# Matching one-photon NRQED operators to form factors

A charged spin-½ particle with internal structure answers one photon through two functions, its form factors. Nonrelativistic quantum electrodynamics (NRQED) replaces them, at low momentum, by a list of operators with constant coefficients. The coefficients follow from one requirement: both descriptions give the same one-photon vertex between the same particle states. This tutorial carries out that comparison through order $1/M^3$, where $M$ is the particle mass.

## 1. Premises and conventions

Units are $\hbar=c=1$ with Heaviside–Lorentz fields, so $e^2=4\pi\alpha$ and $e>0$. The metric is $(+,-,-,-)$. The particle has charge $Ze$.

**Kinematics.** The particle enters with momentum $\vec p$ and leaves with $\vec p'$, both on shell: $\varepsilon=\sqrt{M^2+\vec p^{\,2}}$ and likewise $\varepsilon'$. The photon field supplies
$$\vec k=\vec p'-\vec p,\qquad \omega=\varepsilon'-\varepsilon,\qquad q^2=\omega^2-k^2,$$
and varies as $e^{i\vec k\cdot\vec x-i\omega t}$. Here $k^2=\vec k\cdot\vec k$. Three abbreviations shorten the algebra:
$$\vec P=\vec p+\vec p',\qquad S=\vec p^{\,2}+\vec p'^{\,2},\qquad \Delta=\vec p'^{\,2}-\vec p^{\,2}=\vec k\cdot\vec P .$$
Expanding the energies gives $\omega=\Delta/(2M)+O(M^{-3})$.

**Relativistic side.** The vertex is $\mathcal V=e(-J^0A^0+\vec J\cdot\vec A)$, with
$$J^\mu=u^\dagger(p')\gamma^0\left[\gamma^\mu F_1(q^2)+\frac{i\sigma^{\mu\nu}q_\nu}{2M}F_2(q^2)\right]u(p).$$
The spinors are normalised to $u^\dagger u=1$. With $N=\sqrt{(\varepsilon+M)/(2\varepsilon)}$ they read
$$u(p)=N\begin{pmatrix}\chi\\ \dfrac{\vec\sigma\cdot\vec p}{\varepsilon+M}\,\chi\end{pmatrix}.$$
The form factors are smooth at $q^2=0$. Below, $F_1,F_2$ without argument are values at $q^2=0$, with $F_1=Z$, and a prime means $d/d(q^2/M^2)$ there. Since $\omega^2=O(M^{-2})$,
$$F_i(q^2)=F_i-F_i'\,\frac{k^2}{M^2}+O(M^{-4}).$$
The expansion treats momenta, $F_i$ and $F_i'$ as fixed while counting powers of $1/M$.

**Effective side.** The two-component field $\psi$ has the rest energy removed. With $D_t=\partial_t+iZeA^0$ and $\vec D=\nabla-iZe\vec A$, the Lagrangian is
$$\begin{aligned}\mathcal L=\psi^\dagger\Big\{&iD_t+\frac{\vec D^2}{2M}+\frac{\vec D^4}{8M^3}+c_F\frac{e\,\vec\sigma\cdot\vec B}{2M}+c_D\frac{e[\nabla\cdot\vec E]}{8M^2}\\&+c_S\frac{ie\,\vec\sigma\cdot(\vec D\times\vec E-\vec E\times\vec D)}{8M^2}+c_{W1}\frac{e\{\vec D^2,\vec\sigma\cdot\vec B\}}{8M^3}\\&-c_{W2}\frac{e\,D^i\,\vec\sigma\cdot\vec B\,D^i}{4M^3}+c_{p'p}\frac{e(\vec\sigma\cdot\vec D\,\vec B\cdot\vec D+\vec D\cdot\vec B\,\vec\sigma\cdot\vec D)}{8M^3}\\&+c_M\frac{ie\{D^i,[\nabla\times\vec B]^i\}}{8M^3}\Big\}\psi .\end{aligned}$$
Square brackets confine a derivative to the field inside. Operators with two explicit field strengths are omitted because they contain at least two photon fields. Photon loops are left out on both sides.

The coefficients of $\vec D^2$ and $\vec D^4$ are fixed by the free energy: without fields the Lagrangian gives $\vec p^{\,2}/(2M)-\vec p^{\,4}/(8M^3)$, which is $\varepsilon-M$ through this order.

## 2. The charge density fixes $c_D$ and $c_S$

Two expansions are needed:
$$N=1-\frac{\vec p^{\,2}}{8M^2}+O(M^{-4}),\qquad \frac1{\varepsilon+M}=\frac1{2M}\left(1-\frac{\vec p^{\,2}}{4M^2}\right)+O(M^{-5}).$$
Products of Pauli matrices follow from
$$(\vec\sigma\cdot\vec a)(\vec\sigma\cdot\vec b)=\vec a\cdot\vec b+i\vec\sigma\cdot(\vec a\times\vec b).$$

The $F_1$ part of $J^0$ is $u^\dagger(p')u(p)$. Between the two-component spinors $\chi'^\dagger$ and $\chi$, which are no longer written, it equals
$$1-\frac{S}{8M^2}+\frac{\vec p'\cdot\vec p+i\vec\sigma\cdot(\vec p'\times\vec p)}{4M^2}
=1-\frac{k^2}{8M^2}+\frac{i\vec\sigma\cdot(\vec p'\times\vec p)}{4M^2},$$
because $k^2=S-2\vec p\cdot\vec p'$.

For the $F_2$ part, $\sigma^{0j}=i\alpha^j$ with $\vec\alpha=\gamma^0\vec\gamma$, and $q_j=-k^j$. Hence $i\sigma^{0\nu}q_\nu=\vec\alpha\cdot\vec k$. The factor $\gamma^0$ reverses the sign of the lower components, so the $F_2$ part is
$$\frac{(\vec\sigma\cdot\vec k)(\vec\sigma\cdot\vec p)-(\vec\sigma\cdot\vec p')(\vec\sigma\cdot\vec k)}{4M^2}
=\frac{-k^2+2i\vec\sigma\cdot(\vec p'\times\vec p)}{4M^2}.$$
The last step used $\vec k\times\vec p=\vec p'\times\vec p=-\vec p'\times\vec k$.

Adding the slope of $F_1$ gives
$$J^0=F_1-\frac{k^2}{8M^2}(F_1+2F_2+8F_1')+\frac{i\vec\sigma\cdot(\vec p'\times\vec p)}{4M^2}(F_1+2F_2)+O(M^{-4}).$$

On the effective side, a derivative standing to the left of the field acts on everything behind it and becomes $i\vec p'$. One standing to the right becomes $i\vec p$. For a scalar potential, $\vec E=-i\vec kA^0$ and $[\nabla\cdot\vec E]=k^2A^0$. The $c_D$ operator therefore gives $+c_D\,e k^2A^0/(8M^2)$. The $c_S$ operator gives
$$-\frac{c_Se}{8M^2}\vec\sigma\cdot(\vec P\times\vec E)=\frac{ic_Se}{8M^2}\vec\sigma\cdot(\vec P\times\vec k)A^0=-\frac{ic_Se}{4M^2}\vec\sigma\cdot(\vec p'\times\vec p)A^0,$$
since $\vec P\times\vec k=-2\vec p'\times\vec p$. Comparison with $-eJ^0A^0$ yields
$$c_D=F_1+2F_2+8F_1',\qquad c_S=F_1+2F_2 .$$

## 3. The relativistic current through $1/M^3$

### The $F_1$ part

The needed products are
$$\vec\sigma(\vec\sigma\cdot\vec p)=\vec p+i\vec p\times\vec\sigma,\qquad(\vec\sigma\cdot\vec p')\vec\sigma=\vec p'-i\vec p'\times\vec\sigma .$$
With the normalisation factors, the matrix element of $\vec\alpha$ is
$$\frac1{2M}\left[(\vec p+i\vec p\times\vec\sigma)\left(1-\frac{2S-\Delta}{8M^2}\right)+(\vec p'-i\vec p'\times\vec\sigma)\left(1-\frac{2S+\Delta}{8M^2}\right)\right].$$
Here $3\vec p^{\,2}+\vec p'^{\,2}=2S-\Delta$, and the second bracket has the two momenta exchanged. Collecting terms,
$$\frac1{2M}\left[(\vec P-i\vec k\times\vec\sigma)\left(1-\frac S{4M^2}\right)-\frac{\Delta\vec k}{8M^2}+\frac{i\Delta}{8M^2}\vec P\times\vec\sigma\right].$$

### The $F_2$ part

The spatial components obey $i\sigma^{i\nu}q_\nu=\omega\alpha^i-i(\vec k\times\vec\Sigma)^i$, where $\vec\Sigma$ has $\vec\sigma$ in both diagonal blocks. The first term contributes
$$\omega\,\frac{\vec\sigma(\vec\sigma\cdot\vec p)-(\vec\sigma\cdot\vec p')\vec\sigma}{2M}=\frac{\Delta}{4M^2}(-\vec k+i\vec P\times\vec\sigma).$$
For the second term,
$$u^\dagger(p')\gamma^0\vec\Sigma u(p)=\vec\sigma\left(1-\frac S{8M^2}\right)-\frac{(\vec\sigma\cdot\vec p')\vec\sigma(\vec\sigma\cdot\vec p)}{4M^2},$$
$$(\vec\sigma\cdot\vec p')\vec\sigma(\vec\sigma\cdot\vec p)=\vec p'(\vec\sigma\cdot\vec p)+\vec p(\vec\sigma\cdot\vec p')-(\vec p\cdot\vec p')\vec\sigma-i\vec p'\times\vec p .$$
Now multiply by $-i\vec k\times$ and simplify in three steps.

1. Since $\vec k\times\vec p=\vec k\times\vec p'=\tfrac12\vec k\times\vec P$, the first two terms of the triple product give $\dfrac{i}{8M^2}(\vec k\times\vec P)(\vec\sigma\cdot\vec P)$.
2. With $\vec p\cdot\vec p'=(S-k^2)/2$, the terms proportional to $\vec k\times\vec\sigma$ combine to $-i\vec k\times\vec\sigma\,[1-k^2/(8M^2)]$.
3. The spin-independent term is $\vec k\times(\vec p'\times\vec p)/(4M^2)$. Writing $\vec p'=(\vec P+\vec k)/2$ and $\vec p=(\vec P-\vec k)/2$ turns it into $(\Delta\vec k-k^2\vec P)/(8M^2)$.

Including the prefactor $1/(2M)$ of the $F_2$ vertex, the sum is
$$\frac1{2M}\left[-i\vec k\times\vec\sigma\left(1-\frac{k^2}{8M^2}\right)+\frac{i(\vec k\times\vec P)(\vec\sigma\cdot\vec P)}{8M^2}+\frac{i\Delta\,\vec P\times\vec\sigma}{4M^2}-\frac{\Delta\vec k+k^2\vec P}{8M^2}\right].$$

### The full current

Insert the form-factor slopes in the leading terms and split $2M\vec J=\vec j_0+\vec j_\sigma$ into spin-independent and spin-dependent parts:
$$\vec j_0=F_1\vec P\left(1-\frac S{4M^2}\right)-\frac{F_1\Delta\vec k}{8M^2}-\frac{F_2(\Delta\vec k+k^2\vec P)}{8M^2}-\frac{F_1'k^2\vec P}{M^2},$$
$$\begin{aligned}\vec j_\sigma={}&-i\vec k\times\vec\sigma\left[F_1+F_2-\frac{F_1S}{4M^2}-\frac{F_2k^2}{8M^2}-\frac{(F_1'+F_2')k^2}{M^2}\right]\\&+\frac{i\Delta\,\vec P\times\vec\sigma}{8M^2}(F_1+2F_2)+\frac{iF_2}{8M^2}(\vec k\times\vec P)(\vec\sigma\cdot\vec P).\end{aligned}$$

## 4. The same vertex from the effective operators

For a vector potential, $\vec B=i\vec k\times\vec A$ and $\vec E=i\omega\vec A$. The electric operators thus reappear here: $\omega$ supplies one more factor $1/M$, which moves them from order $1/M^2$ to $1/M^3$.

The table lists each contribution to $2M\vec J\cdot\vec A$, that is, the vertex multiplied by $2M/e$.

| Operator | Contribution |
|---|---|
| $\vec D^2$ | $F_1\vec P\cdot\vec A$ |
| $\vec D^4$ | $-F_1S\,\vec P\cdot\vec A/(4M^2)$ |
| $c_F$ | $c_F\,\vec\sigma\cdot\vec B$ |
| $c_D$ | $-c_D\Delta\,\vec k\cdot\vec A/(8M^2)$ |
| $c_S$ | $ic_S\Delta\,(\vec P\times\vec\sigma)\cdot\vec A/(8M^2)$ |
| $c_{W1}$ | $-c_{W1}S\,\vec\sigma\cdot\vec B/(4M^2)$ |
| $c_{W2}$ | $c_{W2}(S-k^2)\,\vec\sigma\cdot\vec B/(4M^2)$ |
| $c_{p'p}$ | $-c_{p'p}(\vec\sigma\cdot\vec P)(\vec B\cdot\vec P)/(8M^2)$ |
| $c_M$ | $c_M(\Delta\vec k-k^2\vec P)\cdot\vec A/(4M^2)$ |

Four rows deserve a line of algebra.

- **$\vec D^4$:** the part linear in $\vec A$ is $-\vec p'^{\,2}(Ze\vec P\cdot\vec A)-(Ze\vec P\cdot\vec A)\vec p^{\,2}=-ZeS\,\vec P\cdot\vec A$.
- **$c_{W2}$:** the two outer derivatives give $(i\vec p')\cdot(i\vec p)=-(S-k^2)/2$, and the minus sign in the Lagrangian makes the result positive.
- **$c_{p'p}$:** the derivatives give $-(\vec\sigma\cdot\vec p')(\vec B\cdot\vec p)-(\vec p'\cdot\vec B)(\vec\sigma\cdot\vec p)$. Because $\vec B\cdot\vec k=0$, both $\vec B\cdot\vec p$ and $\vec B\cdot\vec p'$ equal $\vec B\cdot\vec P/2$.
- **$c_M$:** $[\nabla\times\vec B]=k^2\vec A-\vec k(\vec k\cdot\vec A)$, and the anticommutator supplies $i\vec P$.

## 5. Reading off the magnetic coefficients

Two identities put the relativistic current into the language of the table:
$$-i(\vec k\times\vec\sigma)\cdot\vec A=\vec\sigma\cdot\vec B,\qquad i(\vec k\times\vec P)\cdot\vec A=-\vec B\cdot\vec P .$$

**Leading spin term.** At lowest order the coefficient of $\vec\sigma\cdot\vec B$ gives $c_F=F_1+F_2$.

**Check of $c_S$.** The terms with $\vec P\times\vec\sigma$ agree for $c_S=F_1+2F_2$, the value already found from the charge density.

**Spin-independent terms.** Subtract the $\vec D^2$, $\vec D^4$ and $c_D$ rows from $\vec j_0\cdot\vec A$. With the known $c_D$, the remainder is
$$\frac{F_2+8F_1'}{8M^2}(\Delta\vec k-k^2\vec P)\cdot\vec A .$$
This has the form of the $c_M$ row, so $c_M=F_2/2+4F_1'$.

**Remaining spin terms.** First choose fields with $\vec B\cdot\vec P=0$ and $\vec B\ne0$. The $c_{p'p}$ row vanishes, and the correction multiplying $\vec\sigma\cdot\vec B$ must satisfy
$$-\frac{F_1S}4-\frac{F_2k^2}8-(F_1'+F_2')k^2=-\frac{c_{W1}S}4+\frac{c_{W2}(S-k^2)}4 .$$
The quantities $S$ and $k^2$ can be varied independently, so their coefficients agree separately:
$$c_{W2}=\frac{F_2}2+4F_1'+4F_2',\qquad c_{W1}-c_{W2}=F_1 .$$
Fields with $\vec B\cdot\vec P\ne0$ then fix the last coefficient, $c_{p'p}=F_2$. Every term of the current is now accounted for.

## 6. Result and charge radius

| Coefficient | Value |
|---|---|
| $c_F$ | $F_1+F_2$ |
| $c_D$ | $F_1+2F_2+8F_1'$ |
| $c_S$ | $F_1+2F_2$ |
| $c_{W1}$ | $F_1+F_2/2+4F_1'+4F_2'$ |
| $c_{W2}$ | $F_2/2+4F_1'+4F_2'$ |
| $c_{p'p}$ | $F_2$ |
| $c_M$ | $F_2/2+4F_1'$ |

Seven coefficients depend on four numbers, $F_1=Z$, $F_2$, $F_1'$ and $F_2'$. With $Z$ given, three of these remain free, so four relations link the coefficients:
$$c_{W1}-c_{W2}=Z,\qquad c_{p'p}=c_F-Z,\qquad 2c_M=c_D-c_F,\qquad c_S=2c_F-Z .$$

The electric form factor and charge radius are defined by
$$G_E(q^2)=F_1(q^2)+\frac{q^2}{4M^2}F_2(q^2),\qquad r_E^2=6\left.\frac{dG_E}{dq^2}\right|_{q^2=0}.$$
This definition does not divide by $Z$. Differentiation gives $M^2r_E^2=6F_1'+\tfrac32F_2$, hence $8F_1'+2F_2=\tfrac43M^2r_E^2$ and
$$\boxed{c_D=Z+\frac43M^2r_E^2 .}$$
The radius and the charge determine $c_D$ without separate knowledge of $F_2$ and $F_1'$.

## 7. Illustration: the proton in atomic hydrogen

Consider a hydrogen atom in a process plasma, with the fields of all neighbouring particles left out. Its nucleus is a proton with $Z=1$ and $r_E=$ 0.84 fm. With $\hbar$ and $c$ restored,
$$c_D=1+\frac43\left(\frac{Mcr_E}{\hbar}\right)^2 .$$
The proton rest energy $Mc^2=$ 938.27 MeV gives $Mcr_E/\hbar=$ 3.994, and therefore
$$c_D=1+\text{21.27}=\text{22.27} .$$
The radius term is larger than the charge term.

The plot below shows $c_D$ and its two terms against the charge radius, with $Z=1$ and $M$ held at the proton mass. The terms are equal at $r_E=\sqrt3\,\hbar/(2Mc)=$ 0.182 fm. Well below this radius $c_D$ levels off at the charge term, and well above it, where the proton lies, $c_D$ follows the quadratic rise of the radius term.

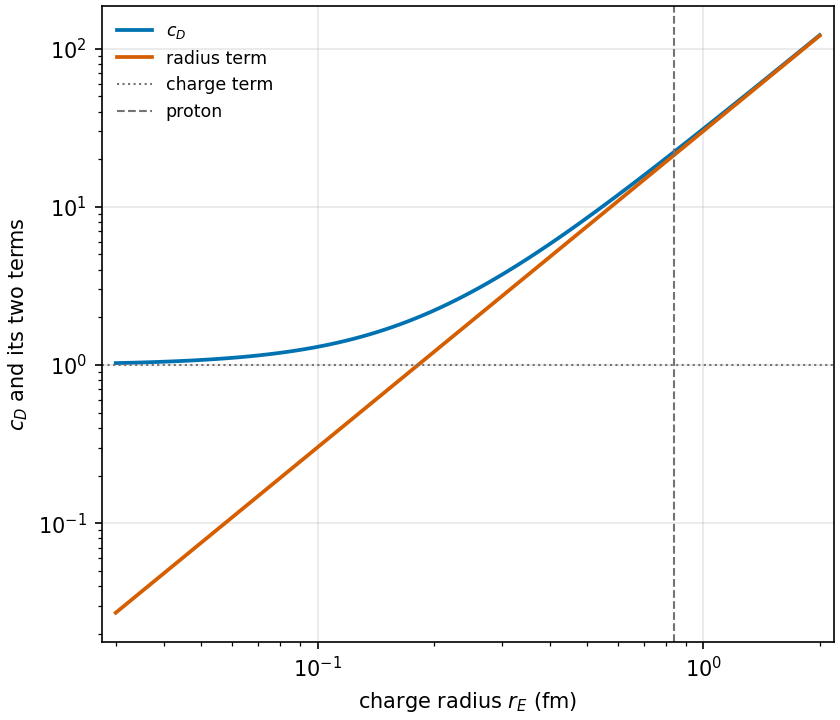

To turn this coefficient into an energy, hold the proton at the origin and put the electron in the 1s state of a point Coulomb potential. The electron density at the proton is $|\phi(0)|^2=1/(\pi a_0^3)$, with $a_0$ the Bohr radius. Gauss's law gives $[\nabla\cdot\vec E]=-e|\phi(0)|^2$ there. The Hamiltonian carries the opposite sign to the Lagrangian term, so first-order perturbation theory yields
$$\delta E=\frac{c_De^2}{8M^2}|\phi(0)|^2=\frac{\alpha c_D}{2M^2a_0^3}
\;\longrightarrow\;\frac{\alpha\hbar^3c_D}{2M^2c\,a_0^3}.$$
The $c_D$ operator raises the 1s level by 4.79 × 10⁻⁹ eV, of which the radius term contributes 4.57 × 10⁻⁹ eV.